# Finite-penetration correction to the retarded attraction of metal-coated wafers

## Statement

Two parallel metal surfaces face each other across a vacuum gap $D$ at zero temperature. The metal follows the plasma model with plasma frequency $\omega_p$, and its penetration depth is $\delta=c/\omega_p$. To first order in $\delta/D$, the attractive pressure is

$$
P(D)=\frac{\pi^2\hbar c}{240\,D^4}\left[1-\frac{16}{3}\,\frac{c}{\omega_p D}\right],\qquad D\gg \frac{c}{\omega_p}.
$$

The corresponding interaction energy per area, set to zero at infinite separation, is

$$
E(D)=-\frac{\pi^2\hbar c}{720\,D^3}\left[1-4\,\frac{c}{\omega_p D}\right].
$$

## Premises and conventions

1. The surfaces are flat, parallel and smooth. Each coating is treated as a half-space of nonmagnetic metal with a local dielectric response.
2. On the imaginary frequency axis, $\omega=i\xi$, the relative permittivity is $\varepsilon(i\xi)=1+\omega_p^2/\xi^2$.
3. The temperature is zero, and the interaction energy is given by the Lifshitz formula.
4. $P$ is positive for attraction, so $P=dE/dD$. SI units are used.

Let $k$ be the wave number parallel to the surfaces. The decay constants in the gap and in the metal are

$$
\kappa=\sqrt{k^2+\xi^2/c^2},\qquad
\kappa_m=\sqrt{k^2+\varepsilon\,\xi^2/c^2}=\sqrt{\kappa^2+1/\delta^2}.
$$

The second form of $\kappa_m$ follows from $(\varepsilon-1)\xi^2/c^2=\omega_p^2/c^2$. The Lifshitz formula reads

$$
E(D)=\frac{\hbar}{4\pi^2}\int_0^\infty k\,dk\int_0^\infty d\xi\sum_{p}\ln\!\left(1-r_p^2e^{-2\kappa D}\right),
$$

where $p$ runs over the two polarizations TE and TM, with the Fresnel coefficients

$$
r_{TE}=\frac{\kappa-\kappa_m}{\kappa+\kappa_m},\qquad
r_{TM}=\frac{\varepsilon\kappa-\kappa_m}{\varepsilon\kappa+\kappa_m}.
$$

## Proof

### Step 1: from energy to pressure

The reflection coefficients do not depend on $D$. Differentiating the logarithm gives

$$
P=\frac{\hbar}{2\pi^2}\int_0^\infty k\,dk\int_0^\infty d\xi\;\kappa\sum_p\frac{1}{r_p^{-2}e^{2\kappa D}-1}.
$$

### Step 2: reflection as an added exponent

Put $\xi=c\kappa t$ with $0\le t\le1$, and $s=\kappa\delta$. For TE polarization,

$$
|r_{TE}|=\frac{\sqrt{1+s^2}-s}{\sqrt{1+s^2}+s}=\left(\sqrt{1+s^2}+s\right)^{-2}=e^{-2\,\mathrm{arsinh}\,s},
$$

because $(\sqrt{1+s^2}-s)(\sqrt{1+s^2}+s)=1$.

For TM polarization, $\varepsilon=1+1/(s^2t^2)$. Dividing numerator and denominator of $r_{TM}$ by $\varepsilon\kappa$ gives

$$
r_{TM}=\frac{1-q}{1+q}=e^{-2\,\mathrm{artanh}\,q},\qquad
q=\frac{\kappa_m}{\varepsilon\kappa}=\frac{s\,t^2\sqrt{1+s^2}}{1+s^2t^2}.
$$

Both cases therefore have the form $r_p^2=e^{-4g_p}$, with

$$
g_{TE}=\mathrm{arsinh}\,s,\qquad g_{TM}=\mathrm{artanh}\,q .
$$

### Step 3: dimensionless integral

At fixed $\xi$, $k\,dk=\kappa\,d\kappa$. After exchanging the order of integration, $d\xi=c\kappa\,dt$ at fixed $\kappa$. Hence $k\,dk\,d\xi=c\kappa^2\,d\kappa\,dt$, with $\kappa$ running from 0 to infinity and $t$ from 0 to 1.

Define $x=2\kappa D$, $\eta=\delta/D$ and $n(y)=1/(e^y-1)$. Then $s=\eta x/2$, and

$$
P=\frac{\hbar c}{32\pi^2D^4}\int_0^\infty x^3dx\int_0^1dt\,\left[n(x+4g_{TE})+n(x+4g_{TM})\right].
$$

This integral contains no expansion in $\eta$.

### Step 4: the limit of zero penetration

For $\eta=0$ both $g_p$ vanish. Expanding $n(x)=\sum_{m\ge1}e^{-mx}$ and integrating term by term gives

$$
\int_0^\infty x^3n(x)\,dx=6\sum_{m=1}^{\infty}\frac1{m^4}=\frac{\pi^4}{15}.
$$

The two polarizations contribute equally, so

$$
P_0=\frac{\hbar c}{32\pi^2D^4}\,\frac{2\pi^4}{15}=\frac{\pi^2\hbar c}{240D^4}.
$$

Dividing the integral of Step 3 by $P_0$ defines the reduction factor

$$
\mathcal R(\eta)=\frac{P}{P_0}=\frac{15}{2\pi^4}\int_0^\infty x^3dx\int_0^1dt\sum_p n(x+4g_p).
$$

### Step 5: why the first-order expansion may be taken under the integral

As $\eta\to0$ at fixed $x$ and $t$,

$$
\frac{g_{TE}}{\eta}\to\frac{x}{2},\qquad \frac{g_{TM}}{\eta}\to\frac{x t^2}{2}.
$$

An integrable bound is also needed, since $x$ extends to infinity. At fixed $s$, $q$ increases with $t$ and reaches $s/\sqrt{1+s^2}$ at $t=1$. Since $\mathrm{artanh}(s/\sqrt{1+s^2})=\mathrm{arsinh}\,s$,

$$
0\le g_{TM}\le g_{TE}=\mathrm{arsinh}\,s\le s=\frac{\eta x}{2}.
$$

The derivative $n'(y)=-1/[4\sinh^2(y/2)]$ decreases in magnitude as $y$ grows. The mean value theorem then gives

$$
\left|\frac{n(x+4g_p)-n(x)}{\eta}\right|\le\frac{4g_p}{\eta}|n'(x)|\le2x\,|n'(x)|.
$$

After multiplication by $x^3$, the right side is integrable over $x$ and $t$. Dominated convergence therefore permits the limit $\eta\to0$ inside the integral.

### Step 6: the two first-order coefficients

Integration by parts, with vanishing boundary terms, gives

$$
\int_0^\infty x^4n'(x)\,dx=-4\int_0^\infty x^3n(x)\,dx=-\frac{4\pi^4}{15}.
$$

The first-order changes of the arguments of $n$ are $2\eta x$ for TE and $2\eta xt^2$ for TM. Relative to its own zero-penetration value, each polarization is multiplied by

$$
\text{TE: }1-8\eta,\qquad
\text{TM: }1-8\eta\int_0^1t^2dt=1-\frac{8}{3}\eta .
$$

The two zero-penetration contributions are equal, so the total factor is the mean:

$$
\mathcal R(\eta)=1-\frac12\left(8+\frac83\right)\eta+o(\eta)=1-\frac{16}{3}\eta+o(\eta).
$$

Multiplication by $P_0$ proves the pressure formula.

### Step 7: the energy

Since $P=dE/dD$ and $E(\infty)=0$,

$$
E(D)=-\int_D^\infty P(z)\,dz
=-\frac{\pi^2\hbar c}{240}\left[\frac{1}{3D^3}-\frac{16\,\delta}{3}\,\frac{1}{4D^4}\right]
$$

to first order. Every separation in this integral satisfies $\delta/z\le\delta/D$, so the remainder stays of higher order. Factoring out $1/(3D^3)$ gives the stated energy. The coefficient 4 in the energy becomes $16/3$ in the pressure because differentiation multiplies $D^{-3}$ by $-3$ and $D^{-4}$ by $-4$.

## Interpretation as a displaced surface

In the TE contribution, the first-order exponent is $2\kappa D+4\kappa\delta=2\kappa(D+2\delta)$. To this order, TE waves see each reflecting surface displaced into the metal by $\delta$. For TM waves the displacement is $\delta t^2$, with $t=\xi/(c\kappa)$. Its average over $t$ is $\delta/3$, which accounts for the smaller TM correction.

## Numerical illustration: silver-coated plates

Two silver-coated plates are separated by $D$ = 400 nm. Each coating is modelled as a plasma-metal half-space at zero temperature with an assumed plasma energy $\hbar\omega_p$ = 9 eV. The results below belong to this model.

The penetration depth is

$$
\delta=\frac{\hbar c}{\hbar\omega_p},
$$

which gives 21.9 nm. The ratio $D/\delta$ is 18.2, and $\eta$ is 0.0548.

| Quantity | Value |
|---|---|
| Zero-penetration pressure $P_0$ | 0.0508 Pa |
| First-order reduction $16\eta/3$ | 0.292 |
| First-order factor $1-16\eta/3$ | 0.708 |
| First-order pressure $P$ | 0.0359 Pa |
| Factor $\mathcal R(\eta)$ from the unexpanded integral | 0.767 |
| Pressure from the unexpanded integral | 0.0390 Pa |

At this gap the first-order formula gives a pressure below that of the unexpanded integral by 7.8 percent. This difference is the contribution of the higher orders in $\delta/D$ within the same model.

How does the first-order formula depart from the unexpanded integral as the penetration depth grows relative to the gap? The plot shows both reduction factors $P/P_0$ against $\eta=\delta/D$, the only parameter on which they depend, with the silver-coated plates marked at $\eta$ = 0.0548. The first-order line is tangent to the full curve at $\eta=0$ and falls increasingly below it as $\eta$ grows.

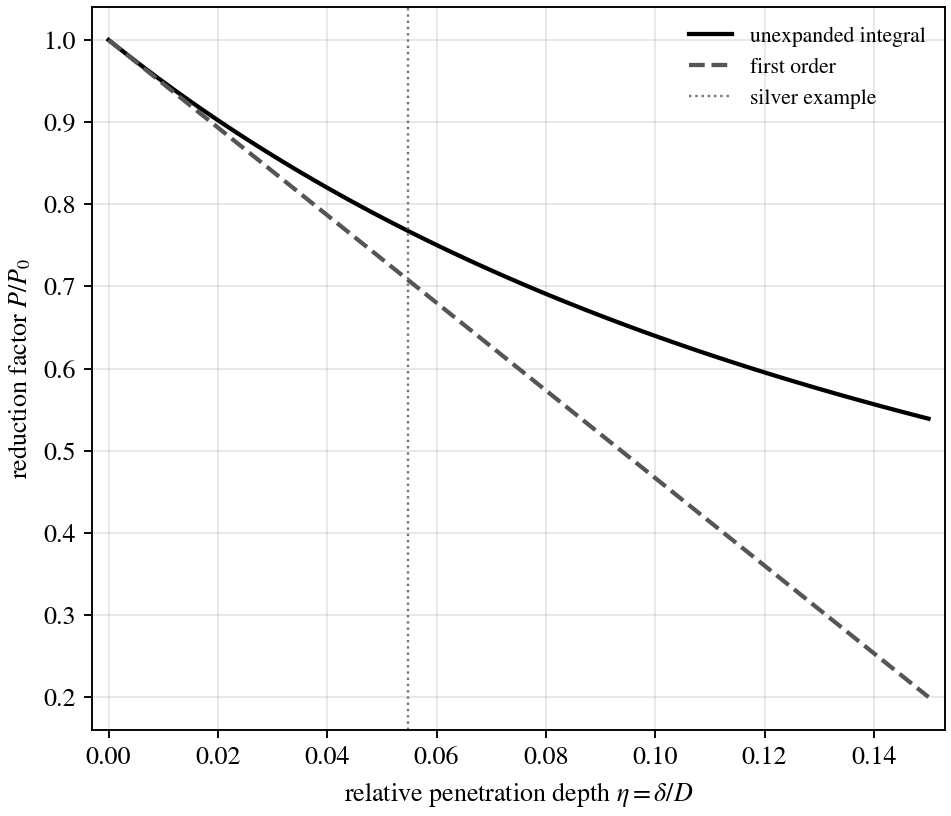

